# An n→π* transition density turned about the bond axis

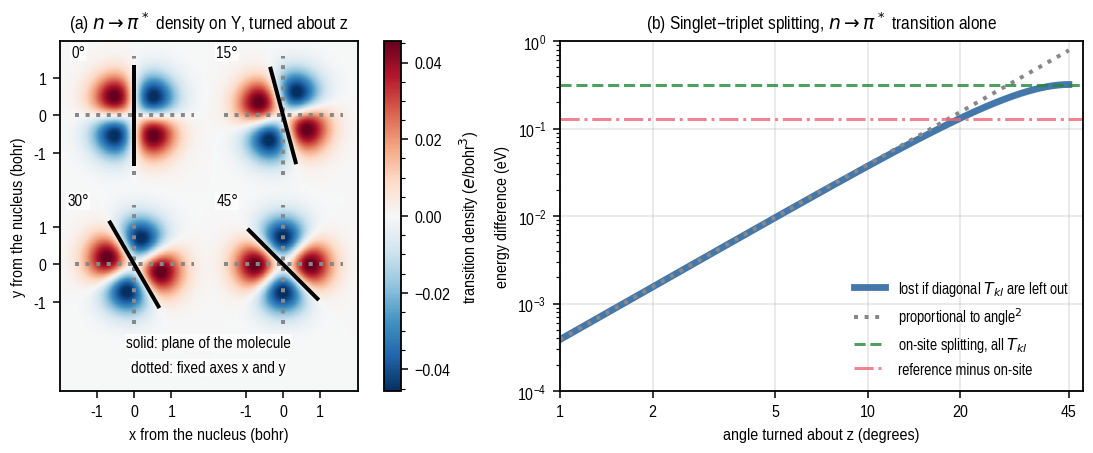

**Tuomas:** This is our planar model molecule L₂X=Y, seen along the X=Y bond. Follow the red lobe at the upper left of the 0° pattern. By 45° it has swung onto the x axis. The product $p_xp_y$ has become a mixture of $p_x^2$ and $p_y^2$, and each of those carries charge. So I see a handover: what the off-diagonal terms lose, the monopole coupling picks up.

**Ngozi:** I see a loss that nothing picks up. Look at the lobes a quarter turn from yours, in the same 45° pattern.

**Tuomas:** Blue, with the same size and depth of colour. The charges of $p_x^2$ and $p_y^2$ cancel, then. The atom is as neutral as at 0°, and the monopole term gets nothing.

**Ngozi:** And the on-site correction needs every element of $T_{kl}$, the traceless p–p part of the transition density on each atom. Its coupling goes as $\sum_{kl}T_{kl}^2$, which no rotation changes. On turning by $\theta$, the off-diagonal elements shrink as $\cos 2\theta$, so without the diagonal ones the lost fraction of the splitting is nearly $\sin^2 2\theta$.

**Tuomas:** Let me test that where the blue curve crosses the pink line. I read the angle there, double it, and square the sine: about 0.4. The pink line over the green one is 0.13/0.32, also 0.4.

**Ngozi:** That crossing matters. The pink line is what the complete on-site correction still misses against a reference with the same orbitals and the LDA kernel integrated over the full transition density. From there up to 45°, the choice of axes costs more than that.

**Tuomas:** And where blue meets green, singlet and triplet are degenerate again, though the molecule has only been turned.

**Ngozi:** In excited-state dynamics that would be a torque on a free molecule, exerted by the coordinate axes.